# Optimum avalanche gain against thermal load noise

**The result under comment.** An avalanche photodiode with mean gain $M$ and excess noise factor $F=M^x$, $x>0$, feeds a load resistance $R$ at temperature $T$. Its primary current, all of which is multiplied, is $I$. The signal-to-noise ratio is greatest at

$$M_*^{\,2+x}=\frac{4kT}{x\,q\,I\,R},$$

provided the right-hand side is at least 1. At this gain the multiplied shot noise is $2/x$ times the thermal noise.

**Conventions.** $q>0$ is the elementary charge and $k$ is Boltzmann's constant. Spectral densities are one-sided, in A²/Hz. The signal-to-noise ratio is a ratio of powers: squared mean signal over noise variance. Its square root has its maximum at the same gain.

## Comments on the ingredients

**1. On "primary current".** $I$ is the current that would flow at $M=1$. It is the sum of the primary photocurrent $I_{\rm ph}$ and the primary dark current $I_{\rm d}$. The signal contains $I_{\rm ph}$ alone, while the shot noise contains the whole of $I$. Both are held fixed as $M$ varies.

Take a 4H-SiC photodiode under light of wavelength 280 nm. The photon energy is 4.43 eV, and the compiled band gap is 3.26 eV (Deguchi 2016, temperature not stated). The photon energy exceeds the gap, so one photon can supply the energy of one electron-hole pair. It is less than twice the gap, so the photon's energy alone cannot supply two pairs. Primary pairs are therefore counted one per absorbed photon, with

$$I_{\rm ph}=\eta\,\frac{qP}{h\nu}.$$

Here $P$ is the optical power and $\eta$ is the fraction of photons that yield a primary carrier entering the multiplication region.

**2. On the factor $M^{2+x}$ in the shot noise.** Let primary carriers arrive as a Poisson process of rate $I/q$. Each is turned into a random number $m$ of carriers, independently of the others and of the arrival times, with $\langle m\rangle=M$. During a time $\tau$ the number $n$ of arrivals has mean and variance $\nu=I\tau/q$. For a given $n$, the total number of carriers has mean $nM$ and variance $n(\langle m^2\rangle-M^2)$. The law of total variance gives

$$\nu\left(\langle m^2\rangle-M^2\right)+M^2\nu=\nu\langle m^2\rangle .$$

The variance of the charge is thus $q^2\nu\langle m^2\rangle=qI\tau\langle m^2\rangle$.

A white current noise of one-sided density $S$ has autocovariance $(S/2)\,\delta(t)$, so its integral over $\tau$ has variance $S\tau/2$. Equating the two variances gives $S=2qI\langle m^2\rangle$. The excess noise factor is defined by $F=\langle m^2\rangle/M^2$, hence

$$S_{\rm sh}=2qIM^2F=2qIM^{2+x}.$$

The spectrum is taken as white over the band, which requires each avalanche to be short compared with the reciprocal of the bandwidth.

**3. On the thermal term.** By Nyquist's theorem for $hf\ll kT$, a resistor in equilibrium at $T$ is equivalent to a noiseless resistor in parallel with a current source of density

$$S_{\rm th}=\frac{4kT}{R}.$$

This source lies outside the multiplication region, so its density carries no factor of $M$. The fluctuations of the two sources are independent, and their variances add.

**4. On the bandwidth.** Model the diode as a current source in parallel with a capacitance $C$ that does not depend on $M$. Signal and both noises then pass through the same impedance. Relative to the response at zero frequency, the noise bandwidth is

$$B=\int_0^\infty\frac{df}{1+(2\pi fRC)^2}=\frac{1}{4RC}.$$

It multiplies both noise densities equally. It therefore sets the value of the signal-to-noise ratio but drops out of the optimum gain.

**5. On the function to be minimised.** For a steady signal the output signal current is $MI_{\rm ph}$, and

$$\mathrm{SNR}=\frac{M^2I_{\rm ph}^2}{B\left(2qIM^{2+x}+4kT/R\right)}=\frac{I_{\rm ph}^2}{B\,N(M)} .$$

Division by $M^2$ has referred the noise to the primary current:

$$N(M)=aM^x+bM^{-2},\qquad a=2qI,\qquad b=\frac{4kT}{R}.$$

The first term rises with gain and the second falls. Since $I_{\rm ph}$ and $B$ are fixed, the greatest SNR is found at the least $N$. Both derivations below start from this function.

## First derivation: the sign of the slope

**6. Differentiate and factor.** For $M>0$,

$$\frac{dN}{dM}=xaM^{x-1}-2bM^{-3}=\frac{xaM^{x+2}-2b}{M^3}.$$

The denominator is positive. The numerator increases strictly with $M$, from $-2b$ as $M\to0$ to arbitrarily large values. It has a single zero, at

$$M_*^{\,x+2}=\frac{2b}{xa}=\frac{2\,(4kT/R)}{x\,(2qI)}=\frac{4kT}{xqIR}.$$

**7. Why this is a minimum over all gains.** The slope is negative for every $M<M_*$ and positive for every $M>M_*$. Hence $N$ falls all the way to $M_*$ and rises thereafter. This settles the question for the whole range $M>0$, without a separate calculation of the second derivative.

**8. Read off the noise ratio.** At $M_*$ the numerator vanishes, so $aM_*^{x+2}=2b/x$. The left side is the multiplied shot-noise density at the output, and $b$ is the thermal density. Therefore

$$\frac{S_{\rm sh}}{S_{\rm th}}=\frac{2}{x}.$$

The 2 is the exponent with which thermal noise, referred to the input, falls. The $x$ is the exponent with which shot noise, referred to the input, rises. The two noises are equal at the optimum if and only if $x=2$.

## Second derivation: an inequality without a derivative

**9. The inequality.** Let $A$ and $D$ be positive, and let the weights $w_1,w_2$ be positive with $w_1+w_2=1$. Put $G=A^{w_1}D^{w_2}$. For every $t>0$ one has $t-1\ge\ln t$, with equality if and only if $t=1$. Apply this to $t=A/G$ and $t=D/G$, and add with the weights:

$$\frac{w_1A+w_2D}{G}-1\;\ge\;w_1\ln\frac AG+w_2\ln\frac DG=\ln\frac{A^{w_1}D^{w_2}}{G}=0 .$$

Hence $w_1A+w_2D\ge A^{w_1}D^{w_2}$, with equality if and only if $A=D$. This is the weighted inequality of arithmetic and geometric means.

**10. Choose weights that remove the gain.** Write the two terms of $N$ as

$$N=w_1A+w_2D,\qquad A=\frac{aM^x}{w_1},\qquad D=\frac{bM^{-2}}{w_2}.$$

The geometric mean contains $M$ to the power $xw_1-2w_2$. This power is zero, with weights of sum 1, for

$$w_1=\frac{2}{x+2},\qquad w_2=\frac{x}{x+2}.$$

Both weights are positive because $x>0$. The inequality becomes a lower bound that is the same for every gain:

$$N(M)\ \ge\ N_*=\left[\frac{a(x+2)}{2}\right]^{2/(x+2)}\left[\frac{b(x+2)}{x}\right]^{x/(x+2)} .$$

**11. Attain the bound.** Equality requires $A=D$, that is

$$\frac{aM^x}{bM^{-2}}=\frac{w_1}{w_2}=\frac2x .$$

The left side is $aM^{x+2}/b=S_{\rm sh}/S_{\rm th}$. In this route the noise ratio comes first, as the ratio of the weights. The gain follows from it: $M_*^{x+2}=2b/(xa)=4kT/(xqIR)$. One positive $M$ satisfies this equation, so the bound is attained, and at that gain alone.

**12. The best SNR comes with it.** Since $bM_*^{-2}=(x/2)\,aM_*^x$, the bound can also be written

$$N_*=2qI\,M_*^{x}\left(1+\frac x2\right),\qquad \mathrm{SNR}_*=\frac{I_{\rm ph}^2}{B\,N_*}.$$

## Comments on using the result

**13. The condition $M\ge1$.** The minimisation ran over all positive $M$, whereas an avalanche gain is at least 1. If $4kT/(xqIR)<1$, the formula returns a gain below 1. By comment 7, $N$ then rises over the entire range $M\ge1$, and the best choice is $M=1$. The changeover lies at the primary current

$$I_1=\frac{4kT}{xqR}.$$

Above $I_1$ any avalanche gain lowers the SNR. Below it there is an optimum with $M_*>1$.

**14. Numbers for a megohm load.** Let the load be 10⁶ Ω at 300 K and the optical power 8 × 10⁻⁹ W. The remaining parameters are assumed, so the results belong to this model diode:

- carrier yield $\eta$ = 0.5
- primary dark current 10⁻¹⁰ A
- noise exponent $x$ = 0.4
- time constant $RC$ = 5 × 10⁻⁶ s

| Quantity | Value |
|---|---|
| primary photocurrent $I_{\rm ph}$ | 9.03 × 10⁻¹⁰ A |
| total primary current $I$ | 1.00 × 10⁻⁹ A |
| changeover current $I_1$ | 2.59 × 10⁻⁷ A |
| optimum gain $M_*$ | 10.1 |
| excess noise factor $F$ at $M_*$ | 2.52 |
| multiplied shot noise $S_{\rm sh}$ | 8.28 × 10⁻²⁶ A²/Hz |
| thermal noise $S_{\rm th}$ | 1.66 × 10⁻²⁶ A²/Hz |
| ratio $S_{\rm sh}/S_{\rm th}$ | 5.00 |
| noise bandwidth $B$ | 5.00 × 10⁴ Hz |
| SNR at $M_*$ | 1.68 × 10⁴ |
| SNR at $M_*$ over SNR at $M=1$ | 17.4 |

The primary current lies below $I_1$, so the optimum is inside the allowed range.

**15. Equal noises mark a different gain.** Setting $S_{\rm sh}=S_{\rm th}$ gives $M_{\rm eq}^{2+x}=b/a=2kT/(qIR)$. Comparison with the optimum yields

$$\frac{M_*}{M_{\rm eq}}=\left(\frac2x\right)^{1/(2+x)} .$$

For $x<2$ the optimum lies above the point of equal noises. In the model diode $M_{\rm eq}$ is 5.17, and working there multiplies the input-referred noise density by 1.27 relative to its minimum.

The total input-referred noise $N$ falls steeply with gain, passes the crossing of its shot and thermal parts at $M_{\rm eq}$, and reaches its minimum only at $M_*$, beyond which it rises gently. The total and its two parts are plotted against $M$ for the model diode, with $I$ = 1.00 × 10⁻⁹ A, $R$ = 10⁶ Ω, $T$ = 300 K and $x$ = 0.4 held fixed.

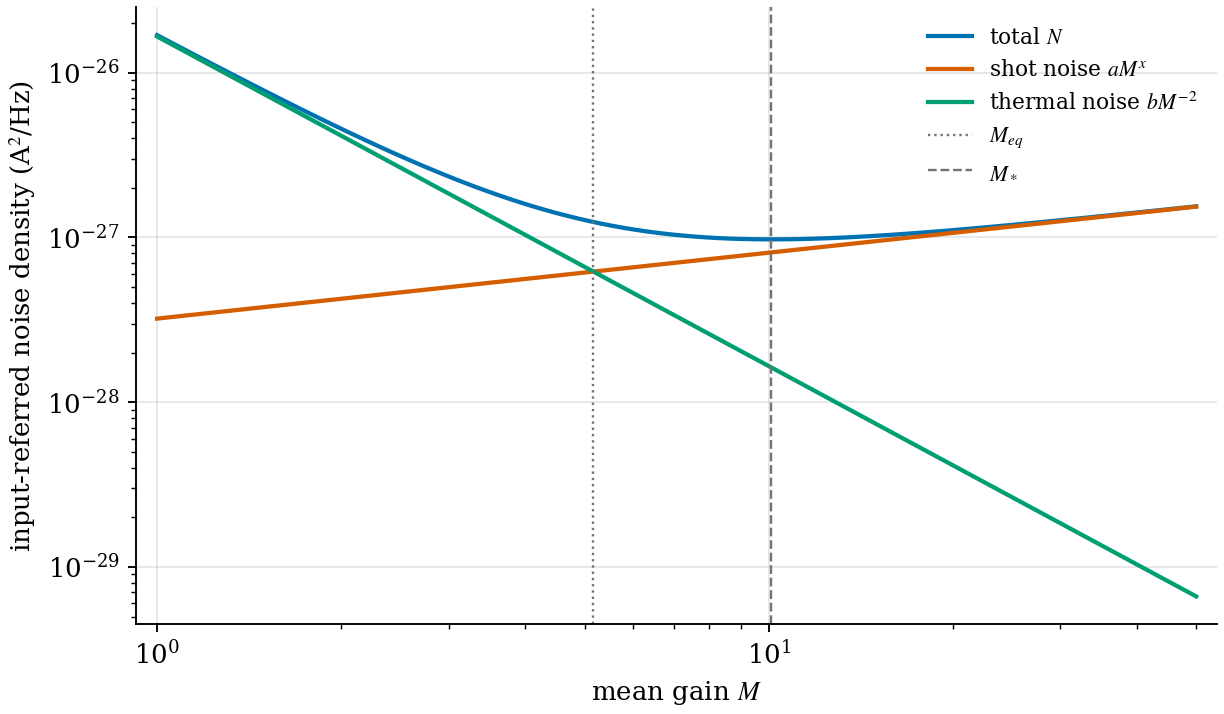

**16. The cost of a wrong gain.** Let $M=uM_*$. With $aM_*^x=(2/x)\,bM_*^{-2}$ inserted in $N$, the common factor $bM_*^{-2}$ cancels from the ratio:

$$\frac{N(uM_*)}{N_*}=\frac{2u^x+x\,u^{-2}}{2+x}.$$

The SNR is divided by this number. It depends on $u$ and $x$ alone. For the assumed exponent:

| $M/M_*$ | $N/N_*$ |
|---|---|
| 1/2 | 1.30 |
| 1 | 1 |
| 2 | 1.14 |

For $x<2$ a gain too low by a given factor costs more than one too high by the same factor. To see this, put $u=e^{L}$ with $L>0$. The difference of the two numerators is

$$2x\sinh 2L-4\sinh xL=4xL\left[\frac{\sinh 2L}{2L}-\frac{\sinh xL}{xL}\right].$$

The function $(\sinh t)/t$ increases for $t>0$, so the bracket is positive when $x<2$.

**17. The direct voltage on the load.** The multiplied current drops $V_R=MIR$ across the load, and $M$ must be the gain at the voltage left on the diode. At the optimum, the formula for $M_*$ turns this drop into

$$V_R=\frac{4kT}{xq}\,M_*^{-(1+x)} .$$

As long as $M_*\ge1$, the drop does not exceed $4kT/(xq)$. In the model diode it is 0.0101 V, against a ceiling of 0.259 V.

**18. Current that bypasses the multiplication.** Suppose a leakage current $I_{\rm u}$ with full shot noise reaches the load without being multiplied. It adds $2qI_{\rm u}$ to the thermal density, so that $b=4kT/R+2qI_{\rm u}$. Both derivations hold for any positive $b$, and

$$M_*^{\,2+x}=\frac{4kT/R+2qI_{\rm u}}{x\,q\,I}.$$

The ratio $2/x$ then compares multiplied shot noise with the sum of the two gain-independent noises.

## What each route assumes

**19. Shared premises.** Both routes take $N(M)=aM^x+bM^{-2}$ with positive $a$, $b$ and $x$. Behind this form stand the following:

- independent primary arrivals and independent gains
- a fixed $I$, $R$, $T$ and bandwidth as the gain is varied
- white noise over the band
- the law $F=M^x$ with one exponent at all gains compared

The two derivations are independent in their mathematics. They do not test these physical premises.

**20. What the slope needs.** The first route assumes that $M$ can be varied continuously and that $N$ is differentiable. It does not need the power law to locate a stationary point. For a general differentiable $F(M)$, one minimises $aF+bM^{-2}$, and the condition $aF'=2bM^{-3}$ gives

$$\frac{S_{\rm sh}}{S_{\rm th}}=\frac{aM^2F}{b}=\frac{2}{x_{\rm loc}},\qquad x_{\rm loc}=\frac{d\ln F}{d\ln M}.$$

The ratio rule thus survives with the local exponent. Whether the stationary point is a minimum must be settled for each $F$.

An example is $F=2-1/M$. With $v=1/M$ the function is $a(2-v)+bv^2$, an upward parabola with its minimum at $v=a/(2b)$. Hence $M=2b/a=4kT/(qIR)$, provided this is at least 1. With the currents and load of comment 14 it equals 103. The local exponent is $1/(2M-1)$, and the noise ratio there is $4M-2$.

**21. What the inequality needs.** The second route assumes positive terms and constant exponents of opposite sign, because constant weights must cancel the gain. It uses neither continuity nor a derivative of $N$. The bound $N\ge N_*$ therefore also holds for a diode whose gain can be set in steps alone, though it is attained if and only if $M_*$ is one of the available gains. The minimum value $N_*$ is obtained before the gain that produces it.